The black curve is a universal binding curve for a model crystal, so every error below is known exactly. $B_0$ is the bulk modulus at the equilibrium volume $V_0$; $B'$ and $B''$ are its first and second pressure derivatives there; $\varepsilon = 1 - V/V_0$.

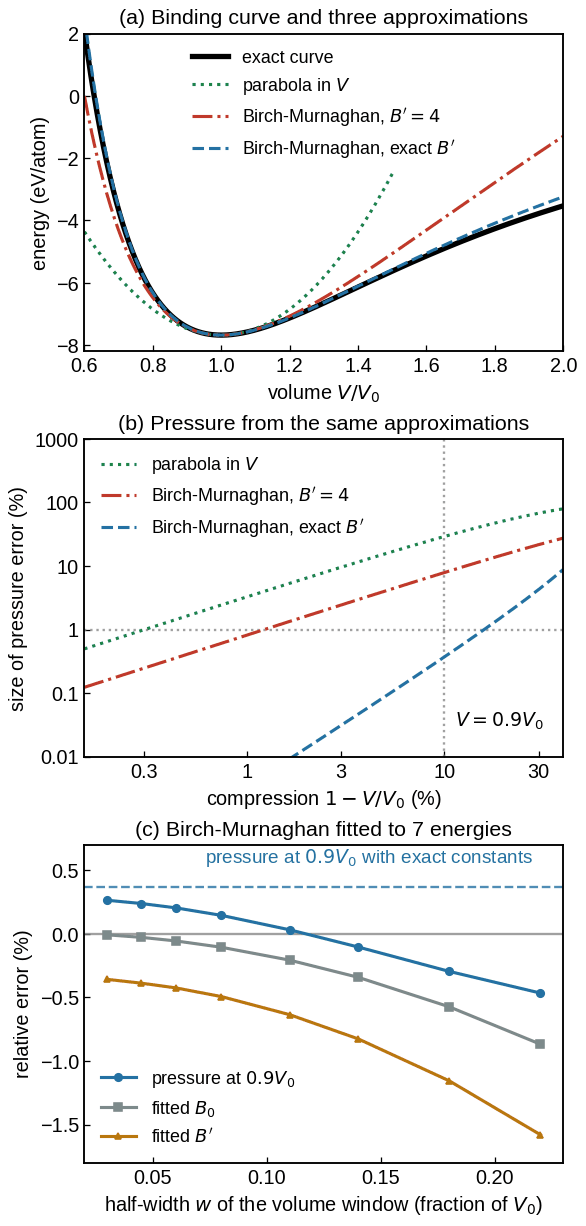

**Panel (a), the minimum.** All four curves share their position, depth and curvature here. $B_0$ is therefore common property, and whatever separates the curves further out belongs to higher derivatives.

**Panel (a), red and blue against black.** Follow red through the minimum: it changes sides, lying below black in compression and above it in expansion. That is the mark of a cubic error in the energy, hence a wrong $B'$. Blue lies above black at large volume and also, by less than the width of the stroke, on the steep wall. Its error is even, and starts at fourth order.

**Panel (b), the 1% line.** The parabola also makes a choice of $B'$. Its pressure is $P = B_0\varepsilon$, which gives a bulk modulus $B = B_0 - P$ and so $B' = -1$. Green and red then obey one law, with $b$ the value of $B'$ each assumes:

$$\left|\frac{\delta P}{P}\right| \approx \frac{B'-b}{2}\,\varepsilon .$$

Green reaches 1% near $\varepsilon = 0.003$, so $B' \approx -1 + 0.02/0.003 \approx 5.7$. Now read the red crossing and use $b = 4$: it should return the same crystal. Two poor equations of state, through their errors, both measure the constant they lack.

**Panel (b), the foot of the blue curve.** Blue climbs two decades for each decade of compression. With $B'$ correct, the leading relative error is $\delta(B_0B'')\,\varepsilon^2/6$. Third-order Birch–Murnaghan has no free $B''$; the formula dictates it from $B'$. Blue enters the frame at 0.01% where $\varepsilon \approx 0.017$, so

$$\delta(B_0B'') \approx \frac{6\times10^{-4}}{0.017^2} \approx 2 .$$

This single number carries over into the fits.

**Panel (c), the left end of the orange curve.** As the window narrows, grey heads for zero but orange does not. The seven fitted volumes are centred 0.92% below $V_0$. A narrow fit gets the third derivative right at that centre, then carries it to the minimum with the wrong $B''$. The expected shift is $\delta B' \approx -2\times0.0092 \approx -0.018$, or about $-0.33\%$ of 5.65, which is most of the offset seen here. Recentring the volumes would remove this part; narrowing the window cannot.

**Panel (c), grey from $w = 0.11$ to $w = 0.22$.** Doubling the half-width makes the error in $B_0$ roughly four times as large. The least-squares fit is spreading the missing freedom in $B''$ over the constants it can adjust, and the leading cost grows as $w^2$. The energies carry no noise beyond rounding, so nothing here penalises a narrow window; noisy energies would.

**Panel (c), the dashed line.** This is the height at which blue meets the vertical line in (b), now with its sign: exact constants give too high a pressure at $0.9V_0$. The fitted constants do better than the exact ones over most of the range drawn, because their errors push the other way.

**Panel (c), the blue zero crossing.** Drop straight down from it to grey and orange: neither is near zero, and both are getting worse. The neighbouring point at $w = 0.11$ shows the bookkeeping. At this compression, a 1% error in $B'$ changes the pressure by about 0.28%, while an error in $B_0$ passes through in full:

| Source | Pressure error (%) |
|---|---:|
| form of the equation | $+0.37$ |
| fitted $B_0$ | $-0.21$ |
| fitted $B'$ | $-0.18$ |
| fitted $V_0$ (remainder) | $+0.05$ |
| **total** | $\mathbf{+0.03}$ |

The fitted constants are thus effective parameters of a truncated form over a chosen window. The window that gives the best pressure at one volume is not the one that gives the best derivatives at $V_0$.

The calculation behind this took 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
